# Why the weakest photocurrent has the widest depletion layer

You read the three curves in (a) as snapshots taken at the same time, and concluded that 2.5 mA/cm² depletes the electrolyte fastest. Each curve is in fact drawn at its own depletion time $\tau$, the moment when the reductant concentration at the electrode reaches zero. The dots in (b) give those three times.

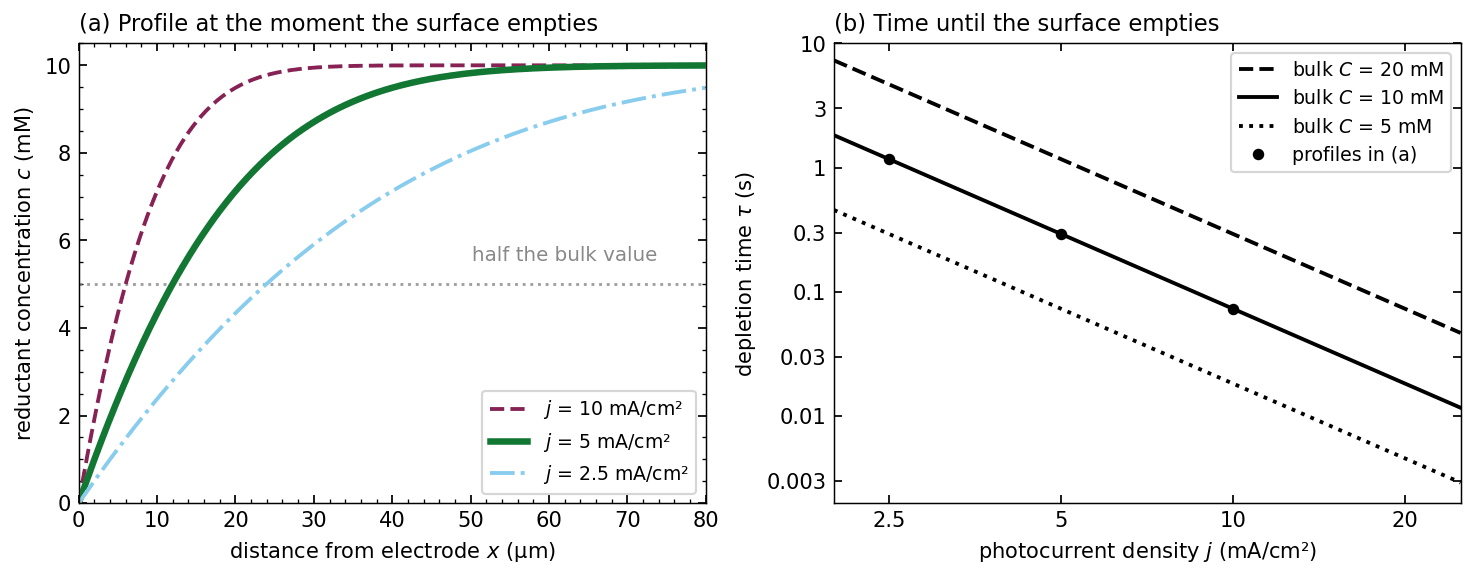

You are right that the light-blue profile is missing the most reductant. It lost four times as much as the dark red one, because it ran at a quarter of the current for sixteen times as long.

For a fair comparison, stop all three runs when the dark red one empties. Under constant current, the drop in surface concentration grows as $j\sqrt{t}$. At that moment the 5 mA/cm² run still has 5 mM at its surface, and the 2.5 mA/cm² run has 7.5 mM. The order is the reverse of the one you inferred.

The same relation gives the scaling. The surface empties when the drop equals the bulk concentration $C$, so

$$\sqrt{\tau}\propto \frac{C}{j},\qquad \text{layer width}\propto\sqrt{D\tau}\propto\frac{C}{j}$$

with the diffusivity $D$ fixed. You can check both parts:

- **Width, in (a).** Follow the grey dotted line. The dark red curve crosses it near 6 µm, and each halving of $j$ doubles the distance to the crossing.
- **Time, in (b).** Lay a ruler horizontally through the middle dot. It meets the dashed line at twice that dot's current and the dotted line at half of it. All three points share one value of $C/j$.

So $C/j$ alone fixes both the time and the shape of $c/C$ against $x$. That lets you use the figure for solutions it doesn't show.

**Try 40 mM at 10 mA/cm².** There is no line for 40 mM, but $C/j$ is the same as for 10 mM at 2.5 mA/cm². The depletion time is therefore the height of the leftmost dot. The profile is the light-blue curve with its concentration axis multiplied by four, so it passes 20 mM where light blue now crosses the grey line. The charge passed before depletion is also four times that of the light-blue run: same duration, four times the current.

The calculation assumes a flat electrode, still solution, transport by diffusion alone with $D=10^{-5}$ cm²/s, and a one-electron oxidation that carries all the current. Stillness is the condition to watch in the new case. Extend the initial slope of the light-blue curve up to the bulk value: it gets there at about 39 µm. If stirring holds the bulk concentration at that distance or closer, the surface never empties, and $\tau$ no longer exists to be scaled.